# Choosing the scale of a Gaussian basis for hydrogen d levels

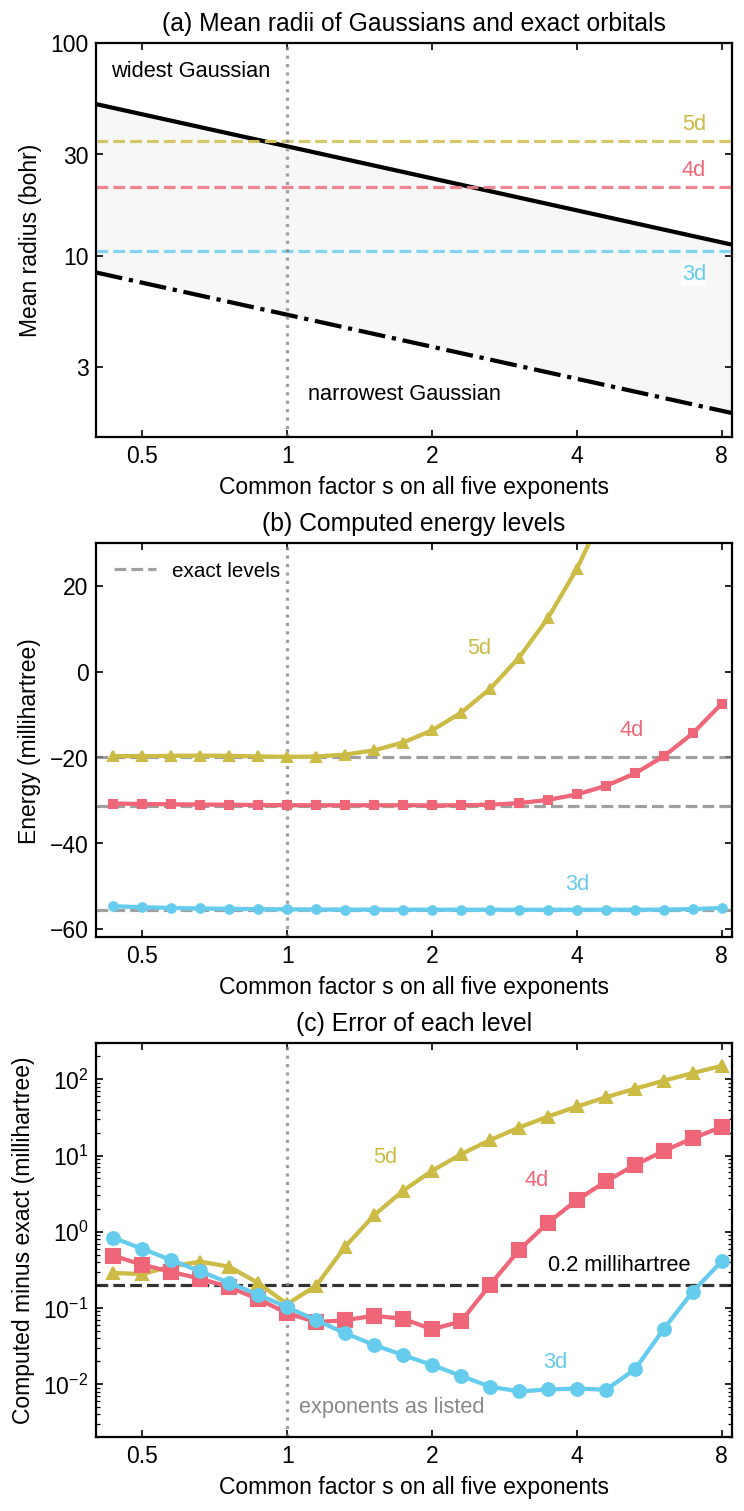

We have a hydrogen atom and five d-type Gaussians to build its orbitals from. Diagonalising the energy in this small basis gives the 3d, 4d and 5d levels. You have one knob: a factor $s$ that multiplies all five exponents. Where do you set it?

That depends on what you want. Suppose first that you need all three levels, each within 0.2 millihartree. Go to the bottom panel and look for a column of markers in which all three colours sit clearly below the dashed line. There is just one. In the columns on either side of it, the yellow triangle is practically on the line. Set $s$ there.

Now suppose that you need only 3d and 4d, as accurately as possible. In this basis no computed level can fall below its exact partner, so for each level, lower in this panel is simply better. Judge each setting by the worse of its two errors, and follow the red squares to their lowest point. The blue circle there is lower still, so this is your new setting. The worse error has dropped from about 0.1 to about 0.05 millihartree.

Before you turn the knob, look straight up from that square to the yellow curve. The 5d error is about 6 millihartree. The exact 5d level is bound by only 20, so nearly a third of its binding has gone. You halved one small error, and a level you weren't watching paid for it.

The top panel shows why. A Gaussian's radius goes as $1/\sqrt{s}$, so raising $s$ pulls the whole grey band inwards. Find where the solid black line, the widest Gaussian, drops through the red 4d line. Then find where the red squares in the bottom panel climb through 0.2 millihartree. The two values of $s$ are close. As the widest function shrinks below the orbital's size, the outer part gets harder to build.

Can we use that crossing as a design rule? Try 3d. At $s=1$ the widest Gaussian has a mean radius of about 33 bohr, and 3d has 10.5. The crossing should come at

$$s \approx \left(\frac{33}{10.5}\right)^2 \approx 10,$$

yet the blue circles climb through 0.2 millihartree near $s=7$. Now try 5d. The lines cross near $s=0.9$, but the yellow triangles are lowest at $s=1$ and climb through 0.2 only near 1.15. So the crossing comes too late for 3d and too early for 5d. Use it to choose which range of $s$ to scan, then let the errors pick the setting. A mean radius is one number; the error depends on how well all five Gaussians together fit the orbital's shape.

And if you want only 3d? Follow the blue circles to their flat floor, and choose a setting in the middle of it. There, a small change in $s$ costs you almost nothing.